Reading a broken hypervirial relation from a shifted origin

trans-1,2-Dimethylcyclopropane, with its methyl groups placed symmetrically, has a C₂ axis through the CH₂ carbon and the midpoint of the opposite C–C bond. Take this axis as z, with z = 0 at the midpoint and positive z towards the CH₂ carbon. A calculation of one excited state is repeated with the origin of the operators moved along z, while nuclei and basis functions stay in place. The length-gauge rotatory strength changes. The task is to find out what this change says about the calculated state.

1. The data

The numbers below are made for this exercise and describe a model state of the molecule. They are not results for the real molecule. The ground state has symmetry A and the excited state symmetry B. Atomic units are used throughout (ħ = e = mₑ = 1, lengths in bohr).

Origin height a    Length rotatory strength R(a)
−4                 −0.0306
−2                 −0.0193
0                  −0.0080
2                  0.0033
4                  0.0145

Oscillator strengths of the same transition:
length form f_L = 0.0467
mixed form f_M = 0.0427
velocity form f_V = 0.0402

Each value is rounded to four decimals, so its error is at most h = 0.00005. The shifts a are free of error.

2. The model behind the data

Let r, p and L be the position, momentum and angular momentum summed over all electrons. The wavefunctions are real, the moments ⟨0|X|n⟩ and ⟨n|X|0⟩ of a Hermitian operator X are complex conjugates, and a constant has no transition moment. Three real vectors then describe the transition:

d = ⟨0|r|n⟩,  ⟨n|p|0⟩ = i v,  ⟨n|L|0⟩ = i ℓ.

With electric moment −r and magnetic moment −L/2, the length rotatory strength is

R = Im ⟨0|−r|n⟩·⟨n|−L/2|0⟩ = ½ d·ℓ.

With excitation energy ω, the oscillator strengths are

f_L = (2/3) ω d²,  f_M = (2/3) d·v,  f_V = (2/3) v²/ω.

For exact eigenstates of a Hamiltonian H whose potentials depend on positions alone, i[H, r] = p. Taking the matrix element between n and 0 gives ⟨n|p|0⟩ = iω⟨n|r|0⟩, that is, v = ωd. This is the hypervirial relation. An approximate state may break it, so v and d are kept as separate unknowns.

STOP AND PREDICT. The origin moves to the point a. Which of d, v and ℓ change?

The vector d stays, because the constant subtracted from r has no transition moment. The vector v stays, because p contains no origin. The angular momentum becomes L − a×p, so ℓ becomes ℓ − a×v. Therefore

R(a) = ½ d·ℓ − ½ d·(a×v) = R(0) + ½ a·(d×v).

The last step uses d·(a×v) = −a·(d×v). If v = ωd, the cross product vanishes and R does not depend on the origin. The converse does not hold: v = cωd with any number c also gives a zero cross product, although the hypervirial relation is broken for c ≠ 1.

STOP AND PREDICT. What does the C₂ axis do to d×v?

A rotation by 180° about z reverses x, y, pₓ and p_y and keeps z and p_z. For a transition from A to B, moments of the unreversed components vanish, so d and v lie in the xy plane. Their cross product points along z. A shift along x or y leaves R alone, and a shift a along z gives a straight line:

R(a) = R₀ + s a,  s = ½ (dₓv_y − d_yvₓ).

For an excited state of symmetry A, both vectors lie along z. Then s = 0 by symmetry, whether or not the hypervirial relation holds.

3. From the table to the line

The five shifts add up to zero and their squares add up to 40. Least squares then gives

R₀ = (sum of R)/5 = −0.00802,
s = (sum of aR)/40 = 0.00564.

Every residual is smaller than h, so the straight line agrees with the data within their rounding.

How wrong can s be? An error δR in each entry changes s by (sum of a δR)/40. The worst case gives every δR the size h and the sign of its a. The absolute shifts add up to 12, so

|δs| ≤ 12h/40 = 1.5 × 10⁻⁵.

The slope exceeds this bound, so rounding cannot account for the origin dependence. In this model v is not parallel to d, and the hypervirial relation is broken.

4. From the line to the vectors

Let θ be the angle from d to v, counted anticlockwise when seen from positive z. Then

2s = |d||v| sin θ,  (3/2) f_M = |d||v| cos θ.

STOP AND PREDICT. Which combination gives θ without ω and without the lengths of the vectors?

The ratio does:

tan θ = 4s/(3f_M).

Since f_M is positive, θ lies between −90° and 90°, and the data give θ = 9.99°.

Now split the violation v − ωd into a part along d and a part at right angles to it, both divided by ω|d|. Call them u∥ and u⊥, with u⊥ positive on the anticlockwise side. Projection on d gives

u∥ = d·v/(ωd²) − 1 = f_M/f_L − 1 = −0.0857.

The cross product gives

u⊥ = 2s/(ωd²) = 4s/(3f_L) = 0.161.

These two numbers are the hidden parameters. The calculated velocity moment is too short along d, and it also has a sideways part. The origin shift responds to the sideways part alone, since d×d = 0. The other part has to come from the oscillator strengths.

5. How the errors carry through

Differentiating tan θ = 4s/(3f_M) gives, to first order,

δθ = ½ sin 2θ (δs/s − δf_M/f_M).

With the worst signs,

|δθ| ≤ ½ sin 2θ (12h/(40s) + h/f_M), which is 0.037°.

The same procedure for the two parts of the violation gives

|δu∥| ≤ (f_M/f_L)(h/f_M + h/f_L) = 0.0020,
|δu⊥| ≤ u⊥ (12h/(40s) + h/f_L) = 6.0 × 10⁻⁴.

STOP AND PREDICT. The velocity oscillator strength has not been used yet. Could the three oscillator strengths replace the shifted origins?

They do contain the angle, because ω cancels in the product f_L f_V:

cos θ = f_M/√(f_L f_V).

This gives |θ| = 9.77°. The sign is lost, since the cosine is even. The error also behaves differently. Differentiation gives

−tan θ δθ = δf_M/f_M − δf_L/(2f_L) − δf_V/(2f_V),

and hence

|δθ| ≤ cot θ (h/f_M + h/(2f_L) + h/(2f_V)), which is 0.77°.

The factor cot θ grows without limit as θ goes to zero, whereas ½ sin 2θ goes to zero. In this data set the bound of the cosine route is more than ten times that of the tangent route. The two angles differ by less than the bound of the cosine route, so f_V confirms the model within rounding.

6. A sign that depends on the origin

R₀ is negative and s is positive, so R changes sign at the height

a₀ = −R₀/s = 1.42 bohr.

Its error is δa₀ = −(δR₀ + a₀ δs)/s. In terms of the table entries, each δR enters the bracket with weight 1/5 + a₀a/40. These weights are all positive because a₀ lies between −2 and 2, and they add up to 1. The worst case is therefore a common error h in all five entries:

|δa₀| ≤ h/s = 0.0089 bohr.

The molecule and its calculated state are the same on both sides of a₀. The sign of this length-gauge rotatory strength is thus a statement about the state together with the origin.

The fitted line rises through zero at a₀ = 1.42 bohr, between the third and fourth of the five table values. Plotted is the length rotatory strength R(a) against the origin height a, with the nuclei, the basis functions and the calculated state held fixed.

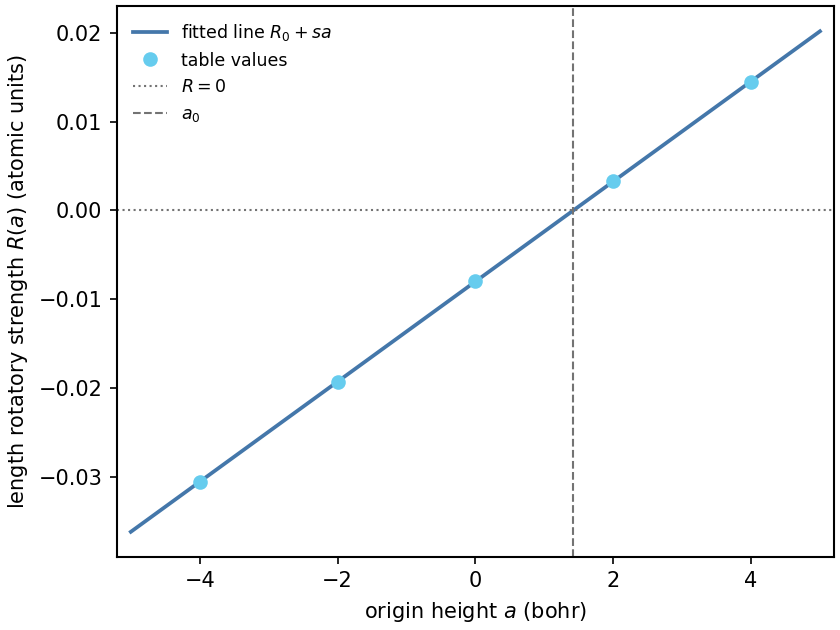

STOP AND PREDICT. Does the velocity form have the same defect?

Replacing d by v/ω gives R_V = v·ℓ/(2ω). A shift adds −v·(a×v)/(2ω), which is zero because a×v is perpendicular to v. The velocity form is invariant in any basis under the premises of section 2. Invariance does not make it correct, since v itself may be wrong. Nor can R_V be found from the present data: ℓ enters them through the product d·ℓ alone, while v also has a part at right angles to d.

7. Where the violation can come from

One source is a finite basis. The identity i[H, r] = p contains products of operators. If H and r are replaced by their matrices in a finite basis, the sum over intermediate states is cut short, and the commutator of the matrices need not be the matrix of p.

The second source is the form of the state. Suppose the equations of motion follow from making the time integral of ⟨Ψ̃|H − i∂/∂t|Ψ⟩ stationary, where Ψ̃ is the bra state. Suppose also that the orbitals are free to follow any one-electron operator A. Then the variations iεA|Ψ⟩ of the ket and −iε⟨Ψ̃|A of the bra are allowed, with a small function ε(t) that vanishes at the end times. The integrand changes by

(dε/dt)⟨A⟩ + iε⟨[H, A]⟩.

Integration by parts gives the Ehrenfest theorem, d⟨A⟩/dt = i⟨[H, A]⟩. In a complete basis, A = r yields d⟨r⟩/dt = ⟨p⟩. After a weak pulse, the part oscillating as exp(−iωt) then obeys ⟨0|p|n⟩ = −iω⟨0|r|n⟩, which is the hypervirial relation.

Time-dependent Hartree–Fock, MCSCF with time-dependent orbitals and orbital-adaptive coupled cluster allow these variations.

STOP AND PREDICT. Does coupled cluster with single and double excitations and fixed orbitals allow them?

Its ket is exp(T)|Φ⟩, with T = T₁ + T₂, and its variations are exp(T) times single and double excitations of |Φ⟩. The required variation contains exp(−T) A exp(T), whose expansion includes ½[[A, T₂], T₂]. The part of A that moves an electron from a virtual to an occupied orbital lowers the excitation level by one, and the two factors T₂ raise it by four. The result is a triple excitation, which lies outside the allowed set. The proof therefore fails even in a complete basis, and this truncated method has no guarantee of an origin-independent length form.

8. Check yourself

Question: a second model state of symmetry B has s = 0 and f_M = f_L > 0. Does it obey the hypervirial relation?

Answer: yes. The first condition gives u⊥ = 0 and the second gives u∥ = 0. Both vectors lie in the xy plane, so no third component is left and v = ωd. With s = 0 alone, u∥ would remain undetermined.